\section*{High-temperature matching of the Varshni and Bose--Einstein gap laws}

\subsection*{Premises and dimensions}

Two laws for the band gap of a semiconductor at absolute temperature $T>0$ are taken as premises. The Bose--Einstein law is
\begin{equation}\label{eq:bose}
E_B=E_0-S_B,\qquad S_B=\frac{2a_B}{e^{\Theta/T}-1},
\end{equation}
and the Varshni law is
\begin{equation}\label{eq:varshni}
E_V=E_0-S_V,\qquad S_V=\frac{\alpha T^2}{T+\beta}.
\end{equation}
All five parameters are positive and independent of temperature, and the laws share the zero-temperature gap $E_0$. The quantities $E_0$ and $a_B$ are energies, $\Theta$ and $\beta$ are temperatures, and $\alpha$ is an energy per temperature. A shift $S$ counts as positive when the gap shrinks. We study the shifts for all $T>0$; they describe a gap as long as $S<E_0$.

\begin{quote}
\textbf{Predict.} Measure shifts in units of $2a_B$ and temperatures in units of $\Theta$. How many adjustable numbers remain in each law?
\end{quote}

The Bose--Einstein shift relates four quantities, $S_B$, $a_B$, $\Theta$ and $T$, with two independent dimensions. By Buckingham's theorem it is a relation between two dimensionless groups. With $t=T/\Theta$ and $x=1/t$,
\begin{equation}\label{eq:b}
b=\frac{S_B}{2a_B}=\frac{1}{e^{x}-1},
\end{equation}
so no adjustable number remains. In the same units the Varshni shift keeps two:
\begin{equation}\label{eq:v}
v=\frac{S_V}{2a_B}=\frac{\mu t^2}{t+\nu},\qquad
\mu=\frac{\alpha\Theta}{2a_B},\qquad \nu=\frac{\beta}{\Theta}.
\end{equation}
A matching rule that fixes $\mu$ and $\nu$ as pure numbers, independent of $\Theta$ and $a_B$, therefore makes $\alpha$ proportional to $a_B/\Theta$ and $\beta$ proportional to $\Theta$.

\subsection*{The high-temperature limit}

\begin{quote}
\textbf{Predict.} At large $T$ the gap $E_B$ approaches a straight line. Extended back to $T=0$, does this line pass above, through or below $E_0$?
\end{quote}

Take the reciprocal of the series $(e^x-1)/x=1+x/2+x^2/6+\cdots$ term by term and divide by $x$:
\begin{equation}\label{eq:bhigh}
b=t-\frac12+\frac{1}{12t}-\frac{1}{720t^3}+O(t^{-5}).
\end{equation}
The nearest nonzero poles of $b$ lie at $x=\pm2\pi i$, so the series converges for $t>1/(2\pi)$. Its first two terms, $\ell=t-1/2$, give the asymptote
\begin{equation}\label{eq:asym}
E_\infty=E_0-2a_B\ell=E_0+a_B-\frac{2a_BT}{\Theta}.
\end{equation}
The line passes above $E_0$, by $a_B$. For the Varshni law, polynomial division gives
\begin{equation}\label{eq:vhigh}
v=\mu t-\mu\nu+\frac{\mu\nu^2}{t+\nu}.
\end{equation}
The last term vanishes as $t\to\infty$. Equal slopes thus require $\mu=1$, and equal intercepts then require $\nu=1/2$. The two laws have the same asymptote if and only if
\begin{equation}\label{eq:match}
\alpha=\frac{2a_B}{\Theta},\qquad \beta=\frac{\Theta}{2}.
\end{equation}
We call this the matched Varshni law, and $v$ denotes it from here on.

\subsection*{What the matching leaves over}

\begin{quote}
\textbf{Predict.} Both Varshni parameters are now used up. Which gap is the larger, and can the two curves cross?
\end{quote}

Write the matched law in terms of $x$:
\begin{equation}\label{eq:trunc}
v=\frac{t^2}{t+1/2}=\frac{1}{x+x^2/2}.
\end{equation}
This is Eq.~(\ref{eq:b}) with the exponential cut off after its quadratic term. Every omitted term is positive, so $v>b$ and $E_V<E_B$ at every $T>0$. The curves do not cross.

For $t>1/2$ the remainder in Eq.~(\ref{eq:vhigh}) expands as a geometric series,
\begin{equation}\label{eq:vseries}
v=t-\frac12+\frac{1}{4t}-\frac{1}{8t^2}+O(t^{-3}).
\end{equation}
Comparison with Eq.~(\ref{eq:bhigh}) shows that both gaps approach $E_\infty$ from below, and that to leading order the Varshni gap is three times as far from it. Their difference is
\begin{equation}\label{eq:diff}
\Delta E=E_B-E_V=2a_B(v-b)
=\frac{a_B\Theta}{3T}-\frac{a_B\Theta^2}{4T^2}+O(T^{-3}).
\end{equation}

\subsection*{The low-temperature limit}

\begin{quote}
\textbf{Predict.} Both shifts vanish as $T\to0$. Does their ratio tend to one, to another constant, or to infinity?
\end{quote}

The small quantity is now $e^{-x}$ for one law and $2t$ for the other. Geometric series give
\begin{equation}\label{eq:blow}
S_B=2a_Be^{-\Theta/T}\left(1+e^{-\Theta/T}+\cdots\right)
\end{equation}
and, for $T<\Theta/2$,
\begin{equation}\label{eq:vlow}
S_V=\frac{4a_BT^2}{\Theta^2}\left(1-\frac{2T}{\Theta}+\cdots\right).
\end{equation}
The Bose--Einstein gap approaches $E_0$ exponentially, and the Varshni gap approaches it as $T^2$. The ratio $S_V/S_B$ behaves as $2t^2e^{1/t}$ and diverges, although $\Delta E$ tends to zero.

\begin{quote}
\textbf{Predict.} Could another choice of $\alpha$ and $\beta$ reproduce both the value and the slope of $S_B$ at one chosen low temperature?
\end{quote}

Equal values and slopes require equal local exponents $p=d\ln S/d\ln T$. For arbitrary positive $\alpha$ and $\beta$,
\begin{equation}\label{eq:exponents}
p_B=\frac{x}{1-e^{-x}},\qquad p_V=\frac{T+2\beta}{T+\beta}.
\end{equation}
The exponent $p_V$ lies between 1 and 2. The exponent $p_B$ starts as $1+x/2$ and rises without bound, its derivative being positive because $e^x>1+x$. Setting the two equal gives
\begin{equation}\label{eq:local}
\frac{\beta}{T}=\frac{p_B-1}{2-p_B}.
\end{equation}
As $x\to0$ this returns $\beta=\Theta/2$. A positive, finite $\beta$ requires $p_B<2$, which means $t>t_2=0.628$. Below $t_2$, no Varshni law with positive parameters and the same $E_0$ matches both value and slope.

\subsection*{Where the crossovers lie}

The low-temperature asymptote $E_0$ meets the line $E_\infty$ at $T=\Theta/2=\beta$. To follow the passage from one to the other, write $dE_B/dT=-\alpha b'$ and $dE_V/dT=-\alpha v'$, with $\alpha=2a_B/\Theta$ and a prime for $d/dt$:
\begin{equation}\label{eq:slopes}
b'=\frac{x^2}{2(\cosh x-1)},\qquad
v'=1-\frac{1}{(2t+1)^2}=\frac{4(1+x)}{(2+x)^2}.
\end{equation}
Both rise monotonically from 0 to 1 as $t$ increases. The Varshni slope reaches half its limit at $t=(\sqrt2-1)/2=0.207$. The Bose--Einstein slope does so later, where $\cosh x-1=x^2$, at $t=0.335$.

\begin{quote}
\textbf{Predict.} The difference $\Delta E$ is positive and vanishes in both limits. How many maxima does it have, and how do they depend on $a_B$ and $\Theta$?
\end{quote}

Subtract the slopes:
\begin{equation}\label{eq:slopediff}
v'-b'=\frac{x^4g(x)}{2(2+x)^2(\cosh x-1)},
\end{equation}
where $x^4g=8(1+x)(\cosh x-1)-x^2(2+x)^2$. Inserting the series of $\cosh x$ gives
\begin{equation}\label{eq:g}
g(x)=-\frac23+\frac{x}{3}+8(1+x)\sum_{n=3}^{\infty}\frac{x^{2n-4}}{(2n)!}.
\end{equation}
This function increases strictly from $-2/3$ and is positive at $x=2$. It therefore has a single positive root, found numerically at $x_*=1.718$, and $\Delta E$ has a single maximum:
\begin{equation}\label{eq:max}
T_*=0.582\,\Theta,\qquad \Delta E_{\max}=0.189\,a_B.
\end{equation}
The position scales with $\Theta$ and the height with $a_B$. The Varshni gap falls faster below $T_*$, and the Bose--Einstein gap falls faster above it.

\begin{quote}
\textbf{Predict.} Allow each limiting form a relative error $\eta$, measured against the full shift of its own law. Which law reaches its limits over the wider ranges?
\end{quote}

At the cold end the errors of the leading terms are
\begin{equation}\label{eq:errlow}
\frac{b-e^{-x}}{b}=e^{-1/t},\qquad \frac{2t^2-v}{v}=2t.
\end{equation}
At the hot end the errors of the straight line are
\begin{equation}\label{eq:errhigh}
\frac{b-\ell}{b}=\sum_{n=2}^{\infty}\frac{(n-1)\,x^n}{2\,(n+1)!}
=\frac{x^2}{12}+\frac{x^3}{24}+\cdots,\qquad
\frac{v-\ell}{v}=\frac{1}{4t^2}.
\end{equation}
Each error is monotonic in $t$, so for $0<\eta<1$ each defines one boundary. The cold forms hold for $t\le1/\ln(1/\eta)$ (Bose--Einstein) and $t\le\eta/2$ (Varshni). The line holds for $t\ge t_\eta$ (Bose--Einstein) and $t\ge1/(2\sqrt\eta)$ (Varshni), where $t_\eta$ makes the sum equal to $\eta$. Solving $x^2(1+x/2)=12\eta$ by iteration gives, for small $\eta$,
\begin{equation}\label{eq:teta}
t_\eta=\frac{1}{\sqrt{12\eta}}+\frac14+O(\sqrt\eta).
\end{equation}
For small $\eta$ the Bose--Einstein law thus has the wider range at both ends. Its cold range shrinks logarithmically as the tolerance is tightened, while the Varshni cold range shrinks in proportion to $\eta$.

\subsection*{Small and large parameters}

\begin{quote}
\textbf{Predict.} Hold $T$ and the limiting slope $\alpha$ fixed. What survives of each law when its temperature scale becomes very small or very large?
\end{quote}

With $2a_B=\alpha\Theta$, Eqs.~(\ref{eq:bhigh}) and (\ref{eq:blow}) become
\begin{equation}\label{eq:thetalimits}
S_B=\left\{
\begin{array}{ll}
\alpha T\,[1-\Theta/(2T)+\cdots], & \Theta\ll T,\\[3pt]
\alpha\Theta\,e^{-\Theta/T}\,[1+e^{-\Theta/T}+\cdots], & \Theta\gg T.
\end{array}\right.
\end{equation}
Expanding Eq.~(\ref{eq:varshni}) for arbitrary $\beta$ gives
\begin{equation}\label{eq:betalimits}
S_V=\left\{
\begin{array}{ll}
\alpha T\,[1-\beta/T+\cdots], & \beta\ll T,\\[3pt]
(\alpha T^2/\beta)\,[1-T/\beta+\cdots], & \beta\gg T.
\end{array}\right.
\end{equation}
A small temperature scale reduces either shift to $\alpha T$. For large $\beta$ the leading term depends on the ratio $\alpha/\beta$, so doubling both parameters changes the shift first at relative order $T/\beta$.

The amplitude $a_B$ multiplies both matched shifts and moves none of the crossovers in $t$. It competes with $E_0$ through the remaining group $\epsilon=2a_B/E_0$. Define the gap wavelength $\lambda=hc/E$, with Planck's constant $h$ and the speed of light $c$, and let $s$ stand for $b$ or $v$. Then
\begin{equation}\label{eq:lambda}
\lambda=\frac{hc/E_0}{1-\epsilon s}=\frac{hc}{E_0}\left(1+\epsilon s+\epsilon^2s^2+\cdots\right).
\end{equation}
For small $\epsilon s$ the wavelength shift is proportional to the gap shift, with a relative correction $\epsilon s$. At $\epsilon s=1$ the premise of a positive gap ends.

\subsection*{Numbers for a model emitter layer}

Consider a model of an In$_{0.15}$Ga$_{0.85}$N emitter layer between 77 K and 450 K. Assume the round parameters $E_0=2.9$ eV, $a_B=100$ meV and $\Theta=400$ K; all results below belong to this model and are not data for the alloy. Equation~(\ref{eq:match}) gives $\alpha=0.500$ meV/K and $\beta=200$ K. The window runs from $t=0.193$ to $t=1.125$. Within it $\epsilon s$ is at most 0.0537, so both gaps are positive.

\begin{quote}
\textbf{Predict.} Is the disagreement in meV largest at the cold end, at the hot end, or inside the window?
\end{quote}

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ & $S_B$ & $S_V$ & $\Delta E$ & $-dE_B/dT$ & $-dE_V/dT$\\
(K) & (meV) & (meV) & (meV) & (meV/K) & (meV/K)\\
\hline
77 & 1.1 & 10.7 & 9.6 & 0.076 & 0.239\\
150 & 14.9 & 32.1 & 17.2 & 0.285 & 0.337\\
300 & 71.6 & 90.0 & 18.4 & 0.432 & 0.420\\
450 & 139.6 & 155.8 & 16.1 & 0.468 & 0.453\\
\hline
\end{tabular}
\end{center}

The maximum lies inside: Eq.~(\ref{eq:max}) gives 18.9 meV at 233 K. At 300 K the gap wavelengths are 438.4 nm (Bose--Einstein) and 441.2 nm (Varshni).

The ratio $S_V/S_B$ is 1.12 at the hot end and 9.60 at the cold end. There $p_B=5.22$, beyond the reach of any Varshni exponent; the boundary $t_2$ corresponds to 251 K.

For a tolerance $\eta=0.1$, the exponential form holds up to 174 K and covers the cold end. The $T^2$ form holds up to 20 K, below the window. The straight line holds from 458 K for the Bose--Einstein law and from 632 K for the Varshni law. The common asymptote therefore represents neither shift to this tolerance anywhere in the window. At 450 K the first term of Eq.~(\ref{eq:diff}) gives 29.6 meV and the first two give 9.88 meV, on either side of the full value of 16.1 meV.

\subsection*{Releasing the common zero-temperature gap}

\begin{quote}
\textbf{Predict.} Give the Varshni law its own zero-temperature gap $\widetilde E_0$. Can the $1/T$ difference be removed, and what happens at the cold end?
\end{quote}

Equal slopes still require $\mu=1$. The $1/t$ terms of Eqs.~(\ref{eq:bhigh}) and (\ref{eq:vhigh}) agree if $\nu^2=1/12$, and equal intercepts require $\widetilde E_0+2a_B\nu=E_0+a_B$. Hence
\begin{equation}\label{eq:free}
\widetilde\beta=\frac{\Theta}{2\sqrt3},\qquad
\widetilde E_0=E_0+a_B\left(1-\frac{1}{\sqrt3}\right).
\end{equation}
The next term of the geometric series leaves $\widetilde E_V-E_B=2a_B\nu^3/t^2+O(t^{-3})$ for this new law. In the model, the magnitude of the disagreement at 450 K falls from 16.1 meV to 2.83 meV. At 77 K it rises from 9.59 meV to 28.0 meV, and as $T\to0$ it tends to $\widetilde E_0-E_0=42.3$ meV.

A single maximum at $T_*=233$ K marks the matched difference $E_B-E_V$, plotted against temperature together with $\widetilde E_V-E_B$ for $a_B=100$ meV and $\Theta=400$ K. The matched difference vanishes as $T\to0$ but decays only as $1/T$ at high temperature, whereas that of the new law starts from the offset $\widetilde E_0-E_0$ and decays as $1/T^2$. The two curves cross inside the window, so neither choice is the closer one throughout it.

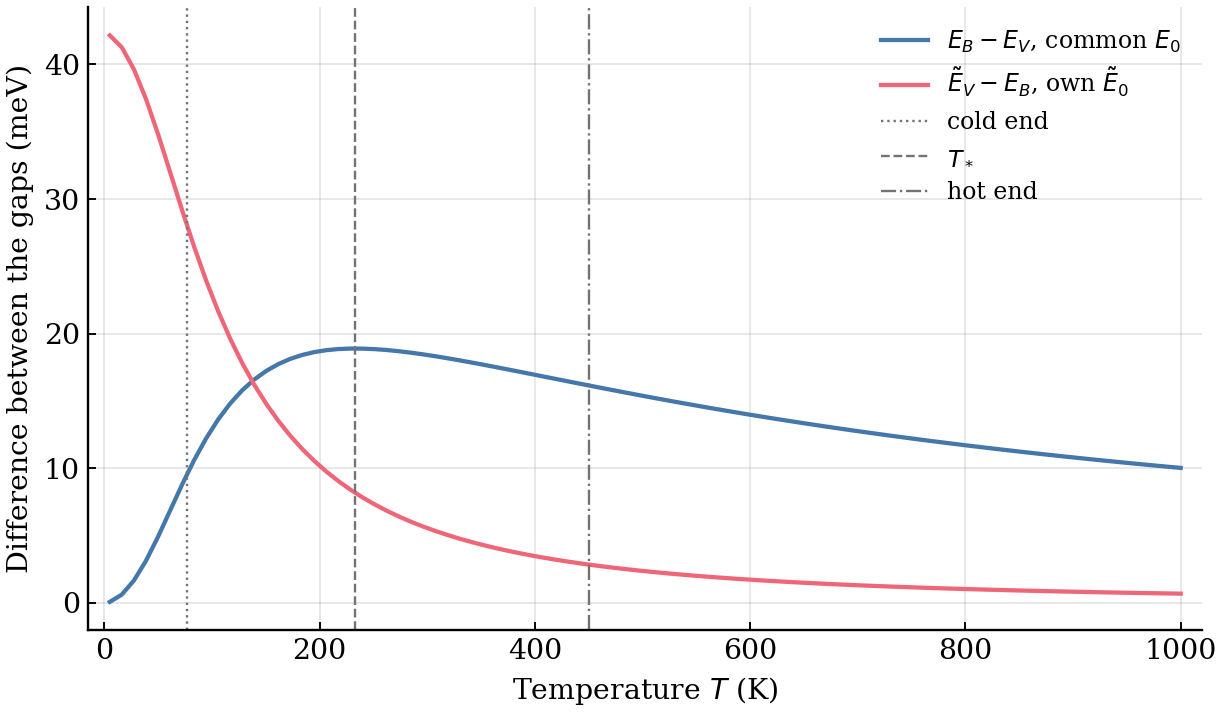

